## Four sites on a (100) silicon wafer

**Lecturer:** Sites lie on one ring at $\theta_j=\theta_0+2\pi j/N$, $j=0,\dots,N-1$. Angles run from an in-plane $\langle100\rangle$ direction. At each site a mask edge lies tangent to the ring, and we read its undercut $u$ after anisotropic etching.

Let the crystal's part of $u$ depend on the edge's direction relative to the crystal alone. The fourfold rotation about the wafer normal and the mirror plane through the wafer normal and this direction then leave the orders 0, 4, 8, … in cosine form. Our model keeps orders 0 and 4 and adds a twofold part from the bath:

$$u(\theta)=u_0+a_2\cos2\theta+b_2\sin2\theta+a_4\cos4\theta .$$

The assumed values are $u_0=$ 2000 nm, $a_2=$ 30 nm, $b_2=$ 40 nm and $a_4=$ 200 nm. The ring has $N=4$ and $\theta_0=$ 15°. The model gives these noise-free readings:

| $j$ | $\theta_j$ (degrees) | $y_j$ (nm) |
|---|---|---|
| 0 | 15 | 2146.0 |
| 1 | 105 | 2054.0 |
| 2 | 195 | 2146.0 |
| 3 | 285 | 2054.0 |

## Wrong attempt: both twofold amplitudes from four sites

**Student:** I use the readings without looking at the model's coefficients. For every order $1\le m\le N/2$ I take

$$\sum_j\cos^2m\theta_j=\sum_j\sin^2m\theta_j=\frac N2,\qquad \sum_j\cos m\theta_j\sin m\theta_j=0. \tag{W}$$

Projection then gives

$$\hat a_m=\frac2N\sum_j y_j\cos m\theta_j,\qquad \hat b_m=\frac2N\sum_j y_j\sin m\theta_j .$$

At $m=2$ I find $\hat a_2=$ 79.6 nm and $\hat b_2=$ 46.0 nm. The twofold amplitude is therefore 92.0 nm, with a crest at 15°. Sine and cosine are both resolved.

## The symptom

**Lecturer:** Put your coefficients back at site 0. What twofold deviation do they predict?

**Student:** $\hat a_2\cos2\theta_0+\hat b_2\sin2\theta_0=$ 92.0 nm. But the reading lies 46.0 nm above the mean of the four. Order 1 can't absorb the difference, because opposite sites read the same and $\hat a_1=\hat b_1=0$. Fine, I lost a factor of 2. I'll halve both coefficients and keep my claim.

**Lecturer:** Halving restores the readings. Now look at the ratio. On this ring

$$\cos2\theta_j=(-1)^j\cos2\theta_0,\qquad \sin2\theta_j=(-1)^j\sin2\theta_0 ,$$

so whenever the alternating sum of the readings is nonzero and $\cos2\theta_0\ne0$, you get $\hat b_2/\hat a_2=\tan2\theta_0$. That ratio contains no reading. Your crest angle describes where the ring was placed.

## The faulty line

**Student:** Line (W) works at $m=1$. Why should it break at $m=2$?

**Lecturer:** Write $\cos^2m\theta_j=\tfrac12(1+\cos2m\theta_j)$ and sum the geometric series. For integer $q$,

$$\sum_j e^{iq\theta_j}=\begin{cases}N\,e^{iq\theta_0}, & q \text{ a multiple of } N,\\ 0, & \text{otherwise.}\end{cases} \tag{1}$$

Line (W) needs the sum with $q=2m$ to vanish. At $m=N/2$ we have $q=N$, and it does not. The correct sums there are

$$\sum_j\cos^2m\theta_j=N\cos^2\frac{N\theta_0}2,\qquad \sum_j\sin^2m\theta_j=N\sin^2\frac{N\theta_0}2,$$

$$\sum_j\cos m\theta_j\sin m\theta_j=\frac N2\sin N\theta_0 .$$

The product of the first two equals the square of the third. The normal equations for the two amplitudes are therefore singular.

## The mended derivation

**Student:** Singular equations might mean a poor choice of method. Could a cleverer fit separate the two?

**Lecturer:** No fit can separate patterns that give identical readings. Let $m'=m-kN$ with integer $k$. Since $N\theta_j=N\theta_0+2\pi j$,

$$\cos(m\theta_j-\varphi)=\cos(m'\theta_j-\varphi'),\qquad \varphi'=\varphi-kN\theta_0 . \tag{2}$$

If $m'<0$, the right side is $\cos(|m'|\theta_j+\varphi')$. Order $m$ thus gives the same readings as order $|m-kN|$ with the same amplitude and a suitable phase.

Take $m=2$, $N=4$, $k=1$:

$$\cos(2\theta_j-\varphi)=\cos\bigl(2\theta_j-(4\theta_0-\varphi)\bigr).$$

A twofold pattern with phase $\varphi$ and one with phase $4\theta_0-\varphi$ read alike at all four sites.

The twofold part of the undercut is plotted against $\theta$ for the model, with $a_2=$ 30 nm and $b_2=$ 40 nm, and for its alias on the ring with $\theta_0=$ 15°. The points are the readings at sites 0, 1 and 2, less the mean of all four. The two curves cross at these sites and differ everywhere between them.

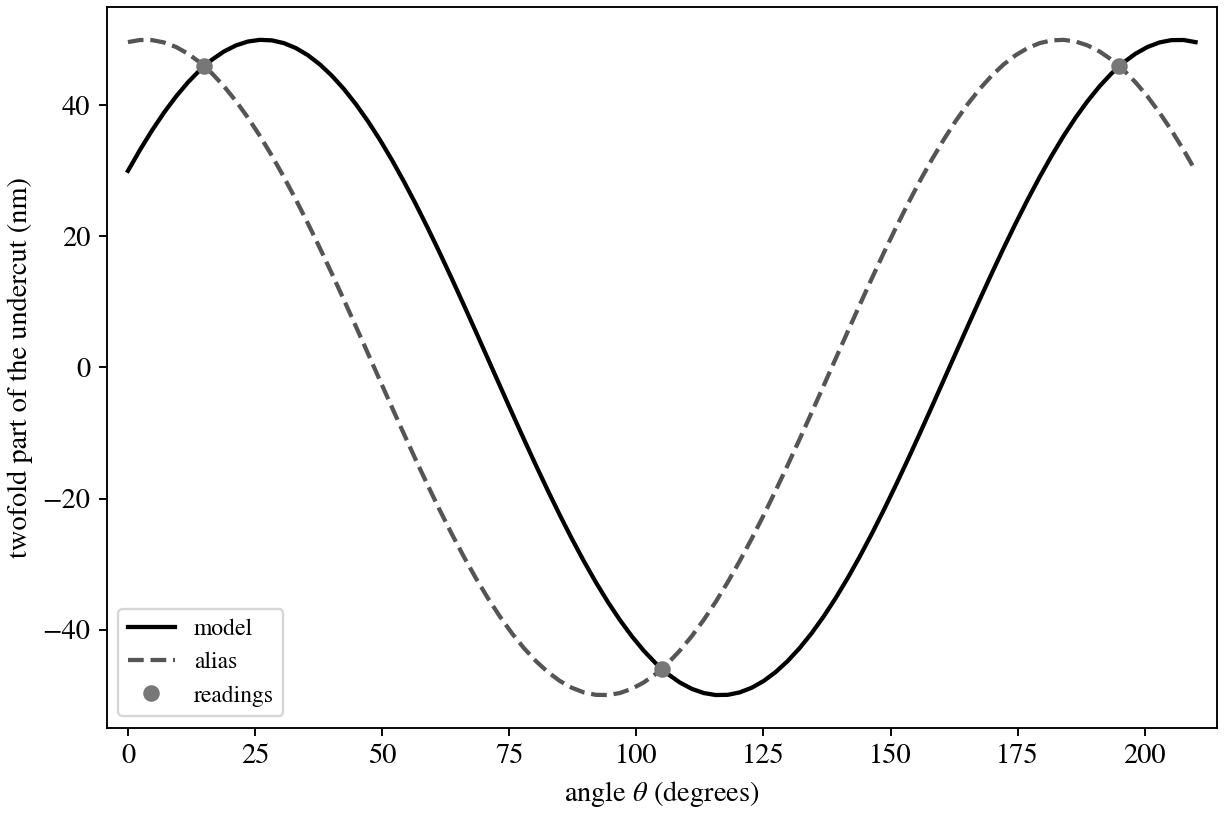

**Student:** Then which orders can I trust?

**Lecturer:** Suppose a profile may contain every order from 0 to $M$ and none above.

- If $M<N/2$, products of two harmonics contain orders of magnitude below $N$. By (1), their sums vanish except at order 0, so (W) holds for $1\le m\le M$ and different orders are orthogonal. The mean and all amplitudes are determined.
- If $M\ge N/2$, there are $2M+1>N$ unknowns in $N$ linear equations, so they are not all determined.

At $m=2$ on our ring, the alternating sum yields one combination:

$$c=\frac14\sum_j(-1)^jy_j=a_2\cos2\theta_0+b_2\sin2\theta_0 . \tag{3}$$

**Student:** And the fourfold crystal pattern? I never saw it.

**Lecturer:** It has $m=N$, so $k=1$ sends it to order 0. All four sites receive the same shift:

$$\bar y=u_0+a_4\cos4\theta_0 . \tag{4}$$

## The size of the error

**Student:** So how wrong was I?

**Lecturer:** With (3), your coefficients are $\hat a_2=2c\cos2\theta_0$ and $\hat b_2=2c\sin2\theta_0$. Expanding the squares gives

$$(\hat a_2-a_2)^2+(\hat b_2-b_2)^2=4c^2-4c^2+a_2^2+b_2^2=a_2^2+b_2^2 .$$

The error vector is as long as the true amplitude vector, for every phase and every $\theta_0$. You had added the true pattern to its alias.

| Quantity | Wrong attempt | Model |
|---|---|---|
| $a_2$ (nm) | 79.6 | 30 |
| $b_2$ (nm) | 46.0 | 40 |
| Twofold amplitude (nm) | 92.0 | 50 |
| Crest angle (degrees) | 15 | 26.6 |

The error vector measures 50 nm. Your halved version still misses by $|b_2\cos2\theta_0-a_2\sin2\theta_0|=$ 19.6 nm, the part of the pattern that the ring cannot see. Taking the mean for $u_0$ would add a separate error of 100 nm, by (4).

**Student:** I'll put four more sites midway between the old ones. With $N=8$, are both the twofold and the fourfold patterns resolved?

**Lecturer:** Order 2 is now below $N/2$, and the model contains no other order that aliases onto it, so projection returns $a_2$ and $b_2$. The mean returns $u_0$. Order 4 has moved to $N/2$, where your old claim would fail again: a general fourfold pattern would show the single combination $a_4\cos4\theta_0+b_4\sin4\theta_0$.

**Student:** But the mirror plane sets $b_4=0$.

**Lecturer:** That premise supplies the missing equation. The alternating mean of the eight readings is

$$d=\frac18\sum_{j=0}^{7}(-1)^jy_j=a_4\cos4\theta_0 ,$$

here 100 nm. Since $\cos4\theta_0\ne0$ on this ring, $a_4=d/\cos4\theta_0=$ 200 nm. Symmetry sets the sine amplitude to zero, and with that the readings give the cosine amplitude.